# Reading a cure from its shrinkage stress

**Lecturer:** A silicone encapsulant cures at constant temperature on a ceramic substrate. Here are readings made for this exercise and rounded as data are. The conversion is $\alpha$, the in-plane film stress is $\sigma$ (tension positive), and the instantaneous shear modulus is $G$.

| Station | $\alpha$ | $\sigma$ (kPa) | $G$ (kPa) |
|---|---|---|---|
| a | 0.75 | 0.428 | 142 |
| b | 0.95 | 5.31 | 770 |
| end of cure | 1 | 8.10 | not read |

Each stress and modulus has an independent relative standard uncertainty of 2%, rounding included. Take the conversions as exact. Find the gel point, the law of stiffening and the shrinkage, using stations a and b. We hold back the last stress as a check.

**Student:** I need a model first. Isn't the stress just the final modulus times the shrinkage after gelation?

**Lecturer:** Let's see what the premises give. The free linear shrinkage is $e_s\alpha$, so $e_s$ is its total at full conversion. The film carries no stress before the gel point $\alpha_g$. Afterwards its biaxial modulus is

$$M(\alpha)=M_1x^n,\qquad x=\frac{\alpha-\alpha_g}{1-\alpha_g},\qquad n>0.$$

The substrate holds the in-plane strain at zero, the top surface is free, strains are small, and nothing relaxes. Each new strain increment meets the modulus of that moment:

$$0=\frac{d\sigma}{M}-e_s\,d\alpha .$$

Integrating from the gel point, with $d\alpha=(1-\alpha_g)\,dx$, gives

$$\sigma(\alpha)=\frac{M_1e_s(1-\alpha_g)}{n+1}\,x^{n+1}.$$

At $\alpha=1$ this is $\sigma_1=M_1e_s(1-\alpha_g)/(n+1)$. Your product is too large by the factor $n+1$, because it gives the early shrinkage the final stiffness.

**Student:** Fine, but that leaves four unknowns: $\alpha_g$, $n$, $e_s$ and $M_1$. They're all tangled together.

**Lecturer:** Divide the stress by the modulus:

$$r\equiv\frac{\sigma}{M}=\frac{e_s(\alpha-\alpha_g)}{n+1}.$$

$M_1$ has gone, and $r$ is a straight line in $\alpha$ that reaches zero at the gel point.

**Student:** We have $G$, though, not $M$.

**Lecturer:** For an isotropic film, $M=2G(1+\nu)/(1-\nu)$. We assume an incompressible elastic response, $\nu=1/2$, so $M=6G$. Now define

$$L=\ln\frac{G_b}{G_a},\quad S=\ln\frac{\sigma_b}{\sigma_a},\quad D=S-L,\quad \rho=\frac{r_b}{r_a}=e^D .$$

The line gives $\rho=(\alpha_b-\alpha_g)/(\alpha_a-\alpha_g)$. The modulus law gives $L=n\ln\rho=nD$. Hence, with $\Delta=\alpha_b-\alpha_a$,

$$n=\frac{L}{D},\qquad \alpha_g=\frac{\rho\alpha_a-\alpha_b}{\rho-1},\qquad e_s=\frac{(n+1)(r_b-r_a)}{\Delta}.$$

**Student:** So $n$ doesn't need the gel point at all. And $M_1$?

**Lecturer:** Scale $M_b$ up to full conversion. Since $\alpha_b-\alpha_g=\rho\Delta/(\rho-1)$,

$$Q\equiv\frac{1-\alpha_g}{\alpha_b-\alpha_g}=1+k\left(1-\frac1\rho\right),\qquad k=\frac{1-\alpha_b}{\Delta},$$

and then $M_1=M_bQ^n$ and $\sigma_1=\sigma_bQ^{n+1}$.

The readings give $L=$ 1.691, $S=$ 2.518 and $\rho=$ 2.288. So $n=$ 2.04, $\alpha_g=$ 0.595, $e_s=$ 0.984% and $M_1=$ 6.05 MPa.

**Student:** Those digits look generous. You divided by $D$, a difference of two logarithms.

**Lecturer:** Then let's carry the errors through to first order. Write $\delta s_i=\delta\ln\sigma_i$ and $\delta g_i=\delta\ln G_i$. Differentiating $n=L/(S-L)$ gives

$$\delta n=\frac{S(\delta g_b-\delta g_a)-L(\delta s_b-\delta s_a)}{D^2}.$$

The small $D$ you distrust enters squared. Modulus errors weigh more than stress errors here, since $S>L$. For the others we need $\delta D=\delta s_b-\delta s_a-\delta g_b+\delta g_a$:

$$\delta\alpha_g=\frac{\Delta\rho}{(\rho-1)^2}\,\delta D,$$

$$\delta\ln e_s=\frac{\delta n}{n+1}+\frac{\rho(\delta s_b-\delta g_b)-(\delta s_a-\delta g_a)}{\rho-1},$$

$$\delta\ln M_1=\delta g_b+\ln Q\,\delta n+\frac{nk}{\rho Q}\,\delta D,$$

$$\delta\ln\sigma_1=\delta s_b+\ln Q\,\delta n+\frac{(n+1)k}{\rho Q}\,\delta D.$$

**Student:** Can't I just add the uncertainties of $n$ and $D$ in quadrature?

**Lecturer:** No. They contain the same four reading errors, so they are correlated. First collect the coefficient of each independent error:

| Result | $\delta s_a$ | $\delta s_b$ | $\delta g_a$ | $\delta g_b$ |
|---|---|---|---|---|
| $\delta n$ | 2.47 | -2.47 | -3.68 | 3.68 |
| $\delta\alpha_g$ | -0.28 | 0.28 | 0.28 | -0.28 |
| $\delta\ln e_s$ | 0.03 | 0.97 | -0.43 | -0.57 |
| $\delta\ln M_1$ | 0.13 | -0.13 | -0.29 | 1.29 |
| $\delta\ln\sigma_1$ | 0.03 | 0.97 | -0.19 | 0.19 |

Now the quadrature is legitimate. With the common relative uncertainty $u$ and row coefficients $c_j$, the uncertainty is $u\sqrt{\sum_j c_j^2}$. For the three logarithmic rows this is a relative uncertainty. In particular,

$$u_n=\frac{u\sqrt{2(L^2+S^2)}}{D^2},\qquad u_{\alpha_g}=\frac{2u\Delta\rho}{(\rho-1)^2}.$$

The inferred parameters, with standard uncertainties, are:

- $n=$ 2.04 ± 0.13
- $\alpha_g=$ 0.595 ± 0.011
- $e_s=$ (0.984 ± 0.024)%
- $M_1=$ (6.05 ± 0.16) MPa

**Student:** I still object. You fitted four readings with four parameters. Naturally they fit.

**Lecturer:** They do, and the fit leaves no residual to test the model. That's why we held back the last stress. The prediction is $\sigma_1=$ (7.93 ± 0.16) kPa, and the reading is (8.10 ± 0.16) kPa. They differ by 0.17 kPa, less than their combined standard uncertainty of 0.23 kPa. Your opening estimate, $M_1e_s(1-\alpha_g)$, would give 24.1 kPa.

The check against the held-back stress is plotted here as $\sigma(\alpha)$, with $n=$ 2.04, $\alpha_g=$ 0.595, $e_s=$ 0.984% and $M_1=$ 6.05 MPa held fixed, beside your estimate applied at every conversion, $M_1e_s(\alpha-\alpha_g)$. The curve for the stiffening film must pass through stations a and b, but it also ends close to the reading it was not fitted to. Your straight line starts at the same gel point and runs well above all three readings.

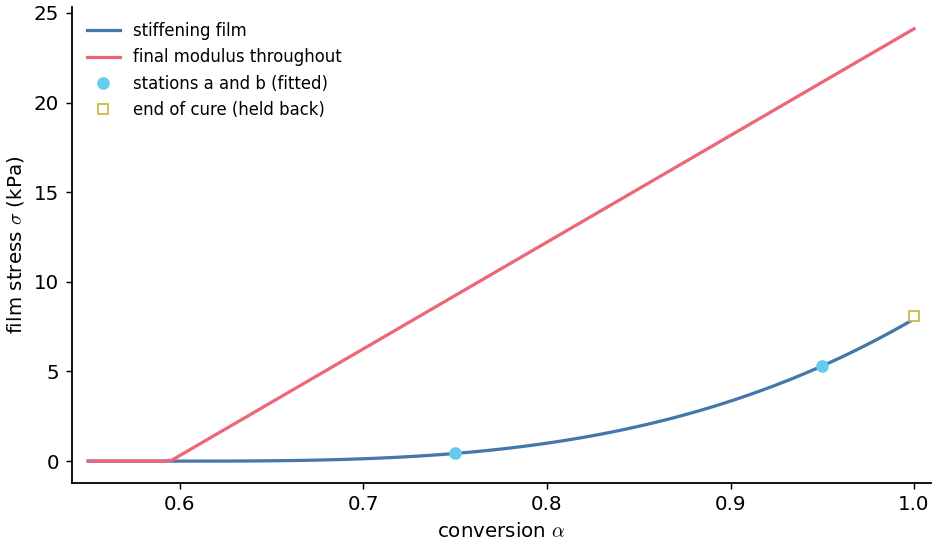

**Student:** Then the check also confirms that the silicone is incompressible.

**Lecturer:** Try it. Suppose the true ratio $M/G$ is $6c$, with $c$ constant during cure. What changes?

**Student:** $L$ and $S$ stay the same, so $n$, $\alpha_g$ and $Q$ do too. Every $r$ is divided by $c$, so $e_s$ is divided by $c$. And $M_1$ is multiplied by $c$.

**Lecturer:** And the final stress?

**Student:** It contains the product $M_1e_s$, so $c$ cancels. The check can't see it.

**Lecturer:** Exactly. A common calibration factor in both shear readings hides in the same way. An independent measurement of the free shrinkage $e_s$ would expose the product of the two factors, because $e_s$ alone carries its inverse.